\section*{Critical terrace width: from step flow to terrace nucleation}

\subsection*{Beside the statement}

\paragraph{The result.}
With no desorption, steps that are perfect sinks and dimers that never break, one nucleus forms per $L\times L$ area per monolayer when the terrace width $L$ equals
\begin{equation}\label{eq:Lc}
L_c=\left(\frac{120\,D}{s\,F\,N_0}\right)^{1/6}.
\end{equation}
Here $D$ is the adatom diffusivity, $s$ the capture number, $F$ the supply of adatoms and $N_0$ the site density, each defined below.

\paragraph{On ``per monolayer''.}
The steps are straight, parallel and of height $h$, so a miscut angle $\varphi$ gives $L=h/\tan\varphi$. A monolayer is the layer one step high, and $N_0$ is the number of atoms per unit area in it. The supply $F$ is the number of adatoms that the decomposing precursor releases per unit area and time. All of them stay on the crystal, so the monolayer time and the growth rate are
\begin{equation}
t_{\mathrm{ML}}=\frac{N_0}{F},\qquad R=\frac{hF}{N_0}.
\end{equation}
If the supply is expressed as $f=F/N_0$ monolayers per unit time, the denominator in \eqref{eq:Lc} becomes $sfN_0^2$.

\paragraph{On ``hydrogen site blocking''.}
An adatom moves on a triangular lattice of spacing $d$ and attempts a hop to each of its six neighbours at the rate $\nu$. An attempt fails if hydrogen occupies the target site. We take this to happen with probability $\theta$, the hydrogen coverage, independently at each attempt. The mean square displacement after a time $t$ is then $6\nu(1-\theta)d^2t$. Equating it to $4Dt$ gives
\begin{equation}\label{eq:D}
D=\tfrac32\,\nu d^2\,(1-\theta).
\end{equation}

\paragraph{On ``capture number''.}
At adatom density $n$, the number of dimers formed per unit area and time is
\begin{equation}\label{eq:I}
I=sDn^2 .
\end{equation}
This rate law defines $s$, a pure number taken as constant. It counts dimers, so adatoms are consumed at the rate $2I$. Every dimer is a stable nucleus.

\paragraph{On ``critical''.}
Let $\bar I$ be the average of $I$ across a terrace that is free of islands. The number of nuclei that this rate yields on an $L\times L$ area in one monolayer time is
\begin{equation}\label{eq:Lam}
\Lambda=\bar I\,L^2\,t_{\mathrm{ML}} .
\end{equation}
We call the growth step flow for $\Lambda<1$ and terrace nucleation for $\Lambda>1$. The critical width is defined by $\Lambda=1$, and each derivation has to supply $\bar I$.

\subsection*{Beside the first derivation: the diffusion field}

\paragraph{The equation before any term is dropped.}
Let $x$ run across the terrace from the ascending step at $x=0$ to the descending step at $x=L$. The steps advance towards positive $x$ at the speed $v$. In the frame that moves with them, the stationary balance of diffusion, drift, supply and dimer formation reads
\begin{equation}\label{eq:full}
D\,n''+v\,n'+F-2sDn^2=0,\qquad n(0)=n(L)=0 .
\end{equation}
The boundary values express the perfect sinks: a step absorbs each adatom that reaches it, from either side, and releases none.

\paragraph{The parabola.}
This route drops the drift term and the dimer term, whose sizes are derived with its assumptions below. What remains is $Dn''=-F$. Two integrations give $n=-Fx^2/(2D)+c_1x+c_0$, and the boundary values fix $c_0=0$ and $c_1=FL/(2D)$:
\begin{equation}\label{eq:n}
n(x)=\frac{F}{2D}\,x\,(L-x).
\end{equation}
The current into each bounding step is $D|n'|=FL/2$ per unit length. A step collects this current from two terraces, so $v=FL/N_0$, and it crosses one terrace in the time $t_{\mathrm{ML}}$.

\paragraph{Where the 120 comes from.}
The rate \eqref{eq:I} is quadratic in $n$, so the profile is squared before it is averaged. With $\xi=x/L$,
\begin{equation}\label{eq:n2}
\overline{n^2}=\frac{F^2L^4}{4D^2}\int_0^1\xi^2(1-\xi)^2\,d\xi
=\frac{F^2L^4}{4D^2}\left(\frac13-\frac12+\frac15\right)
=\frac{F^2L^4}{120\,D^2}.
\end{equation}
The mean density is $\bar n=FL^2/(12D)$, so $\overline{n^2}=\tfrac65\,\bar n^2$. The birthplaces of the nuclei have the normalised distribution $30\,\xi^2(1-\xi)^2$, which puts 79.3 per cent of them in the central half of the terrace.

\paragraph{Where the sixth power comes from.}
Inserting $\bar I=sD\,\overline{n^2}$ in \eqref{eq:Lam} gives
\begin{equation}\label{eq:route1}
\Lambda=\frac{sF^2L^4}{120\,D}\;L^2\;\frac{N_0}{F}
=\frac{sFN_0L^6}{120\,D}=\left(\frac{L}{L_c}\right)^6 ,
\end{equation}
with $L_c$ as in \eqref{eq:Lc}. Four powers of $L$ come from the squared density and two from the counting area. The monolayer time cancels one of the two powers of $F$. Setting $\Lambda=1$ completes the first derivation.

\subsection*{Beside the second derivation: paths and lifetimes}

\paragraph{Walkers in place of a field.}
This route counts meetings of random walks and needs no density profile. Let the steps lie along close-packed rows of the triangular lattice. The rows are $b=\sqrt3\,d/2$ apart and are numbered $j=0,\dots,M$, with $L=Mb$. Rows $0$ and $M$ are the steps, which absorb and are held fixed. Two of the six neighbours of a site lie in each adjacent row, so the row index rises or falls by one, each at the rate
\begin{equation}
\Gamma=2\nu(1-\theta)=\frac{D}{b^2}.
\end{equation}
Atoms arrive as a uniform Poisson process and walk independently. Let $p_t(j|i)$ be the probability that an atom which arrived in row $i$ is in row $j$, still unabsorbed, a time $t$ later. Sums over rows run from $1$ to $M-1$.

\paragraph{The rate law as a rule for pairs.}
Cut the rows into cells of area $A$. Adding the survivors of all earlier arrivals gives the mean number of atoms in a cell of row $j$:
\begin{equation}\label{eq:mu}
\mu_j=FA\int_0^\infty dt\,\sum_i p_t(j|i).
\end{equation}
Independent displacement of Poisson arrivals leaves a Poisson distribution, so the cell holds $\mu_j^2/2$ pairs on average. Assign to each pair the binding rate $2sD/A$, and count the binding events without removing the walkers. The rate per unit area is then $sD(\mu_j/A)^2$, so $s$ has the same meaning as in \eqref{eq:I}. One period of the staircase contains $M$ rows, and therefore
\begin{equation}\label{eq:Ipair}
\bar I=\frac{sDF^2}{M}\int_0^\infty\! dt\int_0^\infty\! dt'\,
\sum_{i,k}\sum_j p_t(j|i)\,p_{t'}(j|k).
\end{equation}

\paragraph{Two paths that meet make one path.}
Hops to the left and to the right have equal rates, so a path and its reverse are equally probable: $p_{t'}(j|k)=p_{t'}(k|j)$. Reversing the path of the second atom joins it to that of the first at the meeting row. The Chapman--Kolmogorov relation then gives
\begin{equation}
\sum_k\sum_j p_{t'}(k|j)\,p_t(j|i)=\sum_k p_{t+t'}(k|i)
=\mathrm{Prob}\,(\tau_i>t+t'),
\end{equation}
where $\tau_i$ is the lifetime, from arrival to absorption, of a single atom that starts in row $i$. For a given lifetime, the region $t+t'<\tau_i$ of the positive quadrant is a triangle of area $\tau_i^2/2$. With $\langle\cdot\rangle$ for the average over walks, \eqref{eq:Ipair} becomes
\begin{equation}\label{eq:Itau}
\bar I=\frac{sDF^2}{2M}\sum_i\langle\tau_i^2\rangle .
\end{equation}
The nucleation rate is thus fixed by the second moment of the lifetime of one atom.

\paragraph{The lifetime from a stopped martingale.}
Measure the position from the terrace centre, $y=j-M/2$, and take a parameter $w>0$. In a time $dt$, hopping multiplies the expectation of either $e^{2wy}$ or $e^{-2wy}$ by
\begin{equation}
1+\Gamma\left(e^{2w}+e^{-2w}-2\right)dt=1+z\,\Gamma\,dt,
\qquad z=4\sinh^2 w .
\end{equation}
Hence $e^{-z\Gamma t}\cosh(2wy)$ is a martingale: its expected future value equals its present value. It is bounded up to absorption, and the lifetime is finite with probability one, so the optional stopping theorem applies. At either step $\cosh(2wy)=\cosh(Mw)$, which gives
\begin{equation}
\left\langle e^{-z\Gamma\tau_i}\right\rangle=\frac{\cosh[(2i-M)w]}{\cosh(Mw)} .
\end{equation}
The numerators form a geometric sum equal to $\sinh[(M-1)w]/\sinh w$. The addition formula for $\sinh$ then yields
\begin{equation}\label{eq:gen}
\sum_i\left\langle e^{-z\Gamma\tau_i}\right\rangle=\frac{\tanh(Mw)}{\tanh w}-1 .
\end{equation}

\paragraph{The 120 once more.}
The series $\tanh q=q-q^3/3+2q^5/15-\dots$ turns the right side of \eqref{eq:gen} into
\begin{equation}
M-1-\frac{M(M^2-1)}{3}\,w^2+\frac{M(M^2-1)(6M^2+1)}{45}\,w^4+O(w^6).
\end{equation}
Inverting $z=4w^2+\tfrac43w^4+\dots$ gives $w^2=z/4-z^2/48+O(z^3)$. The coefficient of $z^2$ is therefore
\begin{equation}
M(M^2-1)\left(\frac{1}{144}+\frac{6M^2+1}{720}\right)=\frac{M(M^4-1)}{120}.
\end{equation}
On the left side of \eqref{eq:gen} the same coefficient is $\tfrac12\Gamma^2\sum_i\langle\tau_i^2\rangle$. Inserting this in \eqref{eq:Itau}, with $\Gamma=D/b^2$ and $L=Mb$, gives
\begin{equation}\label{eq:route2}
\bar I=\frac{sF^2\,(L^4-b^4)}{120\,D},\qquad
\Lambda=\frac{sFN_0L^6}{120\,D}\left(1-\frac{1}{M^4}\right).
\end{equation}
For $M\gg1$ the condition $\Lambda=1$ gives \eqref{eq:Lc}, which completes the second derivation. For $M=1$ the rate vanishes, because every atom arrives on a step.

\subsection*{What each route assumes}

\paragraph{Both routes.}
The steps are straight, equally spaced perfect sinks, and no atom desorbs or is etched away. The quantities $F$, $D$ and $s$ are uniform and constant, and hydrogen acts on the motion through the factor $1-\theta$ in \eqref{eq:D}. Dimers are stable, and their rate of formation is evaluated on a terrace without islands, so $\Lambda$ is a criterion for the onset of nucleation. The threshold $\Lambda=1$ is a convention. A threshold $\Lambda_*$ multiplies $L_c$ by $\Lambda_*^{1/6}$, which is 1.47 for $\Lambda_*=10$.

\paragraph{The first route.}
It assumes a continuous, stationary density that obeys the diffusion equation, and it applies \eqref{eq:I} at each point. It also omits two terms of \eqref{eq:full}. To measure the drift term, put $n=(FL^2/D)\,u(\xi)$. Without the dimer term the balance becomes
\begin{equation}
\frac{d^2u}{d\xi^2}+P\,\frac{du}{d\xi}+1=0,\qquad P=\frac{vL}{D}=\frac{FL^2}{N_0D}.
\end{equation}
Solving order by order in $P$, with $u=0$ at both ends, gives
\begin{equation}
u=\frac{\xi(1-\xi)}{2}+P\,\frac{\xi(1-\xi)(1-2\xi)}{12}-P^2\,\frac{\xi^2(1-\xi)^2}{24}+\dots
\end{equation}
The first-order term is odd about the terrace centre and drops out of $\overline{n^2}$ at that order. Squaring and integrating shows that step motion multiplies \eqref{eq:n2} by $1-\tfrac{2}{63}P^2+\dots$

The dimer term is measured by the fraction $\eta=2\bar I/F$ of the supply that it consumes. Equation \eqref{eq:route1} puts both measures in terms of $N_0L^2$, the number of atoms in an $L\times L$ patch of monolayer:
\begin{equation}\label{eq:small}
P=\frac{120\,\Lambda}{s\,(N_0L^2)^2},\qquad \eta=\frac{2\Lambda}{N_0L^2}.
\end{equation}
The route requires $P\ll1$ and $\eta\ll1$. At $\Lambda=1$ and fixed $s$, both tend to zero as $N_0L_c^2$ grows. The peak of \eqref{eq:n} is $PN_0/8$, so small $P$ also makes the adatoms dilute.

\paragraph{The second route.}
It assumes Poisson arrivals that have continued for an unlimited time, and independent hops without memory between fixed absorbing rows. The joining of paths requires equal rates in the two directions. Fixed steps correspond to the omission of the drift term, and counting without removal corresponds to the omission of the dimer term. The route needs no continuum, and it yields the lattice correction: with $L$ treated as a continuous variable in \eqref{eq:route2}, $\Lambda=1$ is reached at
\begin{equation}\label{eq:shift}
L=L_c\left(1+\frac{b^4}{6L_c^4}+\dots\right).
\end{equation}

\subsection*{Beside the numbers: a model of vicinal Si(111)}

\paragraph{The inputs.}
Take a (111) surface miscut by $1^\circ$ and grown from SiH$_2$Cl$_2$ at $900\,^\circ$C. The model crystal has a diamond lattice with an assumed cube edge $a=0.54$~nm, and its steps are one bilayer high. Then $h=a/\sqrt3$, $N_0=8h/a^3$ and $d=a/\sqrt2$. The hop rate is $\nu=\nu_0\exp(-E/k_BT)$ at temperature $T$, with assumed values $\nu_0=10$~THz and $E=0.7$~eV. Also assumed are $\theta=0.3$, $s=2$ and $R=0.3$~nm/s. The precursor chemistry, including that of chlorine, enters through $F=RN_0/h$. The results below are those of this model.

\paragraph{The outcome.}
The inputs give $N_0=15.8$~nm$^{-2}$, $F=15.2$~nm$^{-2}$\,s$^{-1}$ and $D=1.51$~nm$^2$/ns. Equation \eqref{eq:Lc} yields $L_c=26.8$~nm, which corresponds to a critical miscut $\arctan(h/L_c)=0.665^\circ$. The terraces are narrower, $L=17.9$~nm, so $\Lambda=0.0868$ and the model grows by step flow. At $L_c$, \eqref{eq:small} gives $P=0.46$ and $\eta=180$, both in parts per million. The relative shift in \eqref{eq:shift} is 3.8 parts per billion.

\paragraph{What ends step flow.}
At fixed $F$, $s$ and $T$, the critical width varies as $(1-\theta)^{1/6}$, starting from $28.5$~nm on a surface without hydrogen. It falls to the actual terrace width at the coverage $1-(1-\theta)\Lambda=0.939$. At fixed $D$ and $s$, $\Lambda$ is proportional to the growth rate, so terrace nucleation sets in at the rate $R/\Lambda=3.46$~nm/s.

The plot below shows $L_c$ against the growth rate for three hydrogen coverages, at $900\,^\circ$C and $s=2$. Growth is by step flow where a curve lies above the horizontal line at the terrace width $L=17.9$~nm, and by terrace nucleation where it lies below. The curve for $\theta=0.3$ crosses the line at 3.46~nm/s, and more hydrogen lowers the rate at the crossing in proportion to $1-\theta$.

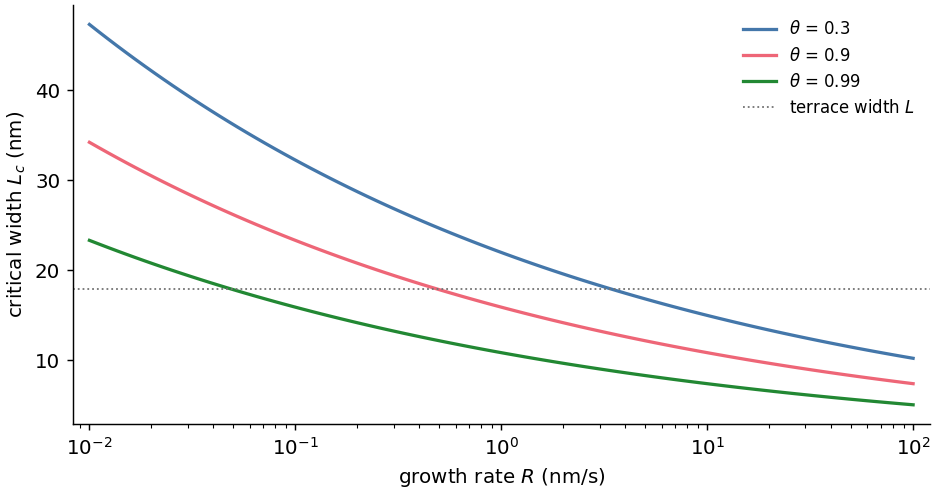

